# Pitch walking and the specular Mueller matrix

## Premises and conventions

Parallel lines run along $y$ on a substrate whose normal $z$ points into the vacuum above. They form two families, with centres at

$$x_n^{\pm}=2np\pm\frac{p+\delta}{2},\qquad n\in\mathbb Z .$$

Here $p$ is the mean spacing and $\delta$ is the **pitch walk**. The array has period $2p$. Three premises hold throughout.

- **P1, identical lines.** The array is infinite, and every line adds the same function $g(x-x_n^\pm,z)$ to the background permittivity. This function may be complex and need not be mirror symmetric. A line has overall width $w$, and $|\delta|<p-w$, so the lines do not overlap.
- **P2, uniform substrate.** The background permittivity $\varepsilon_b(z)$, which includes any blanket films, is independent of $x$ and $y$. All media are linear, isotropic and non-magnetic, and permittivities are relative to vacuum.
- **P3, plane-wave illumination.** The incident wave has time factor $e^{-i\omega t}$, wavelength $\lambda$ and wave number $k=2\pi/\lambda$. Its polar angle is $\theta$, and its azimuth $\phi$ is measured from the $x$ axis. Maxwell's equations with outgoing-wave conditions have a unique solution for this wave.

The incident lateral wave vector has components $\kappa_0=k\sin\theta\cos\phi$ and $\kappa_y=k\sin\theta\sin\phi$. By Floquet's theorem the reflected field is a sum of orders $m$ with the same $\kappa_y$ and with

$$\kappa_m=\kappa_0+\frac{m\pi}{p}.$$

The Jones matrix $J_m$ maps the incident amplitudes, ordered as (TM, TE), to those of order $m$. Phases refer to the point $x=y=0$ in the plane of the line tops, and the polarisation bases do not depend on $\delta$. The specular order is $m=0$.

## Problem 1. Reversing the pitch walk

*Find the spacings between neighbouring centres. Show that the array with $-\delta$ is a translated copy of the array with $\delta$.*

**Solution.** The spacings alternate between

$$x_n^+-x_n^-=p+\delta,\qquad x_{n+1}^--x_n^+=p-\delta .$$

Now move every centre by $p$:

$$x_n^-(\delta)+p=2np+\frac{p-\delta}{2}=x_n^+(-\delta),$$

$$x_n^+(\delta)+p=2(n+1)p-\frac{p-\delta}{2}=x_{n+1}^-(-\delta).$$

The moved centres are those of the reversed array, with the two families exchanged. By P1 the exchange changes nothing, and by P2 the background is unaffected by the move. The whole permittivity therefore obeys

$$\varepsilon(x,z;-\delta)=\varepsilon(x-p,z;\delta).\tag{1}$$

## Problem 2. The harmonics of the array

*Write $\varepsilon=\sum_m\varepsilon_m(z)\,e^{im\pi x/p}$. Find how each coefficient depends on $\delta$.*

**Solution.** One period contains two lines, centred at $\pm(p+\delta)/2$. In the Fourier integral each contributes the transform of $g$ multiplied by the phase of its centre. The two phases add to a cosine, so for $m\neq0$

$$\varepsilon_m=f_m\cos\frac{m\pi(p+\delta)}{2p},\qquad f_m(z)=\frac1p\int g(x,z)\,e^{-im\pi x/p}\,dx .\tag{2}$$

The mean, $\varepsilon_0=\varepsilon_b+f_0$, is independent of $\delta$. Separating even and odd indices gives

$$\varepsilon_{2l}=(-1)^l f_{2l}\cos\frac{l\pi\delta}{p},\qquad \varepsilon_{2l+1}=(-1)^{l+1}f_{2l+1}\sin\frac{(2l+1)\pi\delta}{2p},$$

where $l\ne0$ in the first formula. The even harmonics are even in $\delta$. The odd harmonics are odd in $\delta$ and vanish at $\delta=0$, where the period reduces to $p$. The structure itself thus changes at first order in $\delta$, through its odd harmonics.

## Problem 3. What a translation does to the reflected orders

*Find the Jones matrices of an array moved by a distance $s$ along $x$. Apply the result to equation (1).*

**Solution.** Let $\mathbf E(x,y,z)$ be the solution for the original array. Moving the structure and the field together preserves Maxwell's equations and the outgoing-wave conditions, so $\mathbf E(x-s,y,z)$ is a solution for the moved array. Its incident part carries an extra factor $e^{-i\kappa_0s}$. By linearity,

$$\mathbf E'(x,y,z)=e^{i\kappa_0s}\,\mathbf E(x-s,y,z)$$

is also a solution, and it has the original incident wave. By the uniqueness in P3 it is the field of the moved array.

Order $m$ of $\mathbf E'$ carries the factor $e^{i\kappa_0s}e^{-i\kappa_ms}$, which is the same for every field component. Hence

$$J_m\;\longrightarrow\;e^{-im\pi s/p}\,J_m .$$

For $m=0$ the factor is 1, whatever the value of $s$. Equation (1) is the case $s=p$, which gives

$$J_m(-\delta)=(-1)^mJ_m(\delta),\qquad\text{in particular}\qquad J_0(-\delta)=J_0(\delta).\tag{3}$$

The argument places no restriction on $\lambda$, $\theta$ or $\phi$ beyond P3. It covers all four complex elements of $J_0$, including those that convert one polarisation into the other.

## Problem 4. The evenness theorem

*Show that the specular Mueller matrix is even in $\delta$. Find its expansion about $\delta=0$, given that $J_0$ is twice differentiable there.*

**Solution.** For a Jones vector $\mathbf e$, define the Stokes parameters by $S_i=\mathbf e^\dagger\tau_i\mathbf e$, where $\tau_0$ is the unit matrix and

$$\tau_1=\begin{pmatrix}1&0\\0&-1\end{pmatrix},\quad \tau_2=\begin{pmatrix}0&1\\1&0\end{pmatrix},\quad \tau_3=\begin{pmatrix}0&-i\\i&0\end{pmatrix}.$$

Since $\mathbf e\mathbf e^\dagger=\tfrac12\sum_jS_j\tau_j$, the reflected Stokes vector is $\sum_jM_{ij}S_j$, with

$$M_{ij}=\tfrac12\operatorname{tr}\!\left(\tau_iJ_0\tau_jJ_0^\dagger\right).\tag{4}$$

Inserting equation (3) proves the theorem.

> **Evenness theorem.** Under P1 to P3, all sixteen elements of the specular Mueller matrix satisfy $M_{ij}(-\delta)=M_{ij}(\delta)$, at every wavelength, angle of incidence and azimuth.

Differentiating $J_0(-\delta)=J_0(\delta)$ at zero gives $J_0'(0)=-J_0'(0)$, so the first derivative vanishes. Taylor's theorem then gives $J_0=J_0(0)+K\delta^2+o(\delta^2)$, with $K=\tfrac12J_0''(0)$. In equation (4) the two terms linear in $K$ are complex conjugates of each other, and so

$$M_{ij}(\delta)=M_{ij}(0)+\delta^2\operatorname{Re}\operatorname{tr}\!\left[\tau_iK\tau_jJ_0(0)^\dagger\right]+o(\delta^2).\tag{5}$$

The lowest power of $\delta$ that can occur is the second. The translation argument leaves the value of its coefficient open.

Two extensions follow directly. An incoherent average over angles or wavelengths, with weights independent of $\delta$, is a sum of even functions and is even. The Mueller matrix of any other propagating order is even as well, because the sign $(-1)^m$ enters twice and cancels.

## Problem 5. A model that yields the coefficient

*Take rectangular lines of width $w$, height $h$ and real permittivity $\varepsilon_r>1$. They stand in vacuum on a substrate of real permittivity $\varepsilon_s>1$ that fills $z<0$. For $\phi=0$ and TE light, find the specular amplitude $r$ to second order in the harmonics $\varepsilon_{m\neq0}$, keeping the mean permittivity of the layer in full. Assume $\kappa_m^2>k^2\max(\bar\varepsilon,\varepsilon_s)$ for all $m\ne0$, where $\bar\varepsilon$ is that mean.*

**Solution.** With $\Delta\varepsilon=\varepsilon_r-1$, the layer $0<z<h$ has

$$\bar\varepsilon=1+\Delta\varepsilon\,\frac wp,\qquad f_m=\frac{2\Delta\varepsilon}{m\pi}\sin\frac{m\pi w}{2p},$$

so $\varepsilon_{-m}=\varepsilon_m$ is real. The electric field points along $y$ and obeys the scalar Helmholtz equation. Writing it as $\sum_mE_m(z)e^{i\kappa_mx}$ gives, inside the layer,

$$E_m''+(k^2\bar\varepsilon-\kappa_m^2)E_m=-k^2\sum_{n\neq m}\varepsilon_{m-n}E_n .$$

Primes now denote $z$ derivatives. Both $E_m$ and $E_m'$ are continuous at the two interfaces.

**Zeroth order.** Define

$$q=k\cos\theta,\quad \beta=\sqrt{k^2\bar\varepsilon-\kappa_0^2},\quad q_s=\sqrt{k^2\varepsilon_s-\kappa_0^2},\quad \rho=\frac{q_s}{\beta}.$$

The field $u(z)$ of the averaged layer is outgoing in the substrate, so $u'(0)=-iq_su(0)$. Unit incident amplitude at the top requires $u'(h)-iqu(h)=-2iq$. These conditions give

$$u=t\,(\cos\beta z-i\rho\sin\beta z),\qquad t=\frac{2q}{(q+q_s)\cos\beta h-i(\beta+q\rho)\sin\beta h},$$

and the reflection amplitude is $\bar r=u(h)-1$.

**First order.** For $m\neq0$ put $E_m=\varepsilon_mv_m$. The decay constants above, inside and below the layer are

$$a_m=\sqrt{\kappa_m^2-k^2},\quad \gamma_m=\sqrt{\kappa_m^2-k^2\bar\varepsilon},\quad b_m=\sqrt{\kappa_m^2-k^2\varepsilon_s},$$

all real and positive by assumption. The equation is $v_m''-\gamma_m^2v_m=-k^2u$. Because $u''=-\beta^2u$, its solution is

$$v_m=\frac{k^2\,(u+\psi_m)}{\gamma_m^2+\beta^2},\qquad \psi_m=A_me^{-\gamma_mz}+B_me^{-\gamma_m(h-z)} .$$

Decay away from the layer requires $v_m'(0)=b_mv_m(0)$ and $v_m'(h)=-a_mv_m(h)$. With $X_m=e^{-\gamma_mh}$, these conditions fix the two constants:

$$(\gamma_m+b_m)A_m-(\gamma_m-b_m)X_mB_m=u'(0)-b_mu(0),$$

$$-(\gamma_m-a_m)X_mA_m+(\gamma_m+a_m)B_m=-u'(h)-a_mu(h).$$

**Second order.** The specular order has no first-order correction, since its source contains the $E_{n\neq0}$, which are themselves of first order. Its second-order correction $\chi$ obeys

$$\chi''+\beta^2\chi=-k^2\sum_{m\ne0}\varepsilon_m^2v_m,$$

with $\chi'(0)=-iq_s\chi(0)$ and $\chi'(h)=iq\chi(h)$. Multiply by $u$ and integrate over the layer. The left side becomes $[u\chi'-u'\chi]_0^h=2iq\chi(h)$, and therefore

$$r=\bar r+\frac{ik^2}{2q}\sum_{m\neq0}\varepsilon_m^2I_m,\qquad I_m=\int_0^hu\,v_m\,dz .\tag{6}$$

The identity $(u\psi_m'-u'\psi_m)'=(\gamma_m^2+\beta^2)\,u\psi_m$ puts the integrals in closed form:

$$I_m=\frac{k^2}{\gamma_m^2+\beta^2}\left(\int_0^hu^2dz+\frac{[u\psi_m'-u'\psi_m]_0^h}{\gamma_m^2+\beta^2}\right),$$

$$\int_0^hu^2dz=t^2\left[\frac{(1-\rho^2)h}{2}+\frac{(1+\rho^2)\sin2\beta h}{4\beta}-\frac{i\rho\sin^2\beta h}{\beta}\right].$$

Neither $\bar r$ nor $I_m$ depends on $\delta$. In equation (6) the light is coupled into order $m$ by one factor $\varepsilon_m$ and back into the specular order by a second. The sign of an odd harmonic cancels in this product.

## Problem 6. The quadratic coefficient of the model

*Find the dependence of the TE reflectance $R$ on $\delta$, to the order used in Problem 5.*

**Solution.** Incident TE light has the Stokes vector $(1,-1,0,0)$, so $R=M_{00}-M_{01}$. In the model this equals $|r|^2$. To second order in the harmonics, equation (6) gives

$$R=|\bar r|^2+\sum_{m\neq0}W_m\varepsilon_m^2,\qquad W_m=-\frac{k^2}{q}\operatorname{Im}\left(\bar r^{\,*}I_m\right).\tag{7}$$

From equation (2), $\varepsilon_m^2=\tfrac12f_m^2\left[1+(-1)^m\cos(m\pi\delta/p)\right]$. Subtracting the value at $\delta=0$ leaves

$$\Delta R=R(\delta)-R(0)=\sum_{m\neq0}(-1)^{m+1}W_mf_m^2\sin^2\frac{m\pi\delta}{2p}.\tag{8}$$

At large $|m|$ the constants $A_m$ and $B_m$ stay bounded while $\gamma_m$ grows as $|m|$. Thus $W_m=O(m^{-2})$, and $f_m^2=O(m^{-2})$ too. The series still converges uniformly after two differentiations with respect to $\delta$, so the model's reflectance is twice differentiable. Expanding the sine gives

$$\Delta R=C\delta^2+o(\delta^2),\qquad C=\frac{\Delta\varepsilon^2}{p^2}\sum_{m\neq0}(-1)^{m+1}W_m\sin^2\frac{m\pi w}{2p}.\tag{9}$$

Both kinds of harmonic contribute at order $\delta^2$. The odd ones grow from zero, and the even ones lose weight, which accounts for the alternating sign.

## Problem 7. What a measurement can determine

*A signal $Y$ is a linear combination of specular Mueller elements. Take it to follow $Y=Y_0+C\delta^2$, with $Y_0$ and $C\neq0$ known. Each reading has independent noise of zero mean and standard deviation $\sigma$. What can be inferred about $\delta$?*

**Solution.** The values $\delta$ and $-\delta$ give the same distribution of readings, so the sign cannot be inferred. By the theorem, adding further Mueller elements, wavelengths, angles or azimuths does not change this.

Any differentiable misfit function built from these data is even in $\delta$ and hence stationary at $\delta=0$. A gradient search started there never moves $\delta$. The signal is linear in $\delta^2$, however, and $(Y-Y_0)/C$ is an unbiased estimate of $\delta^2$ with standard deviation $\sigma/|C|$.

Define the detection threshold as the pitch walk whose signal equals one standard deviation:

$$\delta_\sigma=\sqrt{\sigma/|C|}.\tag{10}$$

Averaging $N$ readings divides $\sigma$ by $\sqrt N$, so the threshold falls as $N^{-1/4}$. Halving it takes 16 times as many readings.

For a true value $|\delta|>\delta_\sigma$, the magnitudes whose signals lie within $\sigma$ of the true signal fill the interval

$$\sqrt{\delta^2-\delta_\sigma^2}\quad\text{to}\quad\sqrt{\delta^2+\delta_\sigma^2}.\tag{11}$$

For $|\delta|\gg\delta_\sigma$ its half-width tends to $\delta_\sigma^2/(2|\delta|)=\sigma/(2|C\delta|)$. A larger pitch walk is thus located more precisely than a smaller one.

## Problem 8. Double-patterned resist lines of 45 nm mean spacing

*Two exposures each print one family of identical resist lines, with a mean spacing of 45 nm. The placement error of one exposure relative to the other is $\delta$. The array is measured at a wavelength of 250 nm and an angle of incidence of 60°. For a model system, assume rectangular lines of width 20 nm, height 50 nm and permittivity 2.5, on a substrate of assumed permittivity 2.25. Assume a reflectance noise of $\sigma=$ 1 × 10⁻⁵.*

*(a) Which reflected orders propagate? (b) Find the TE signal at $\phi=0$. (c) Find the detection threshold, and state what the measurement reveals about a pitch walk of 2 nm.*

**Solution.** (a) The period is 90 nm. For $m\neq0$ the lateral wave vector has length at least $\pi/p-k\sin\theta$, by the triangle inequality. All these orders are therefore evanescent in the vacuum, at every azimuth, when

$$\lambda>2p\,(1+\sin\theta).$$

The right side is 168 nm, which is below the measuring wavelength. The specular beam is the only reflected wave that reaches the far field.

(b) The mean permittivity of the layer is $\bar\varepsilon=$ 1.67, which is less than $\varepsilon_s$. The assumption of Problem 5 then reads $\lambda>2p(\sin\theta+\sqrt{\varepsilon_s})$. This bound is 213 nm, so the assumption is met.

With all sums taken over $0<|m|\le30$, equation (7) gives $R(0)=$ 0.0615, and equation (9) gives $C=$ 1.46 × 10⁻⁵ nm⁻². The table compares the series (8) with its quadratic term. Each row holds for both signs of $\delta$.

| Magnitude of $\delta$ (nm) | Spacings (nm) | Magnitude of $\varepsilon_1$ | $\Delta R$ from (8) | $C\delta^2$ |
|---|---|---|---|---|
| 1 | 46 and 44 | 0.0214 | 1.46 × 10⁻⁵ | 1.46 × 10⁻⁵ |
| 2 | 47 and 43 | 0.0428 | 5.83 × 10⁻⁵ | 5.83 × 10⁻⁵ |
| 4 | 49 and 41 | 0.0854 | 2.33 × 10⁻⁴ | 2.33 × 10⁻⁴ |

The last two columns agree to within 2 percent. To the same accuracy, each doubling of $\delta$ doubles the first harmonic and quadruples the signal. Since $C$ is positive, the model's reflectance has a local minimum at equal spacings.

The plot below follows the series (8), its odd and even parts, and its quadratic term over a wider range of $\delta$, for the same lines at $\lambda=$ 250 nm, $\theta=$ 60° and $\phi=0$. The odd harmonics raise the reflectance, and the even ones lower it by a smaller amount. Every curve is symmetric about $\delta=0$ and flat there, so the signal has no linear term and is the same for $\delta$ and $-\delta$.

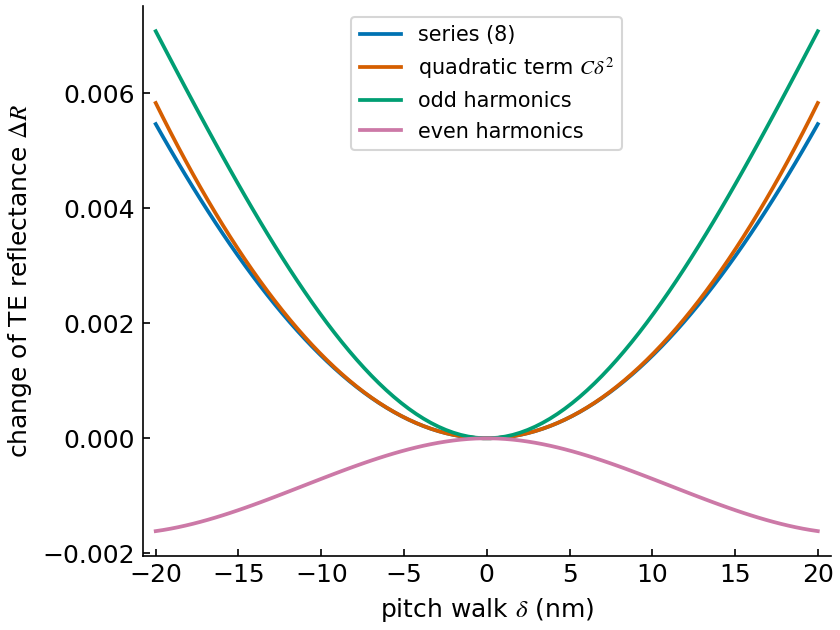

(c) Equation (10) gives $\delta_\sigma=$ 0.828 nm for a single reading. For a pitch walk of 2 nm, equation (11) gives magnitudes from 1.82 nm to 2.16 nm. These values belong to the assumed model, at second order in its harmonics.

The loss of the sign follows from P1 to P3 and holds for any line profile and any materials that satisfy them. The spacing sequence 47 nm, 43 nm and the reversed sequence 43 nm, 47 nm are one array in two positions 45 nm apart. They have the same specular Mueller matrix at every angle and azimuth, so the measurement carries no information on the direction in which one exposure was displaced from the other.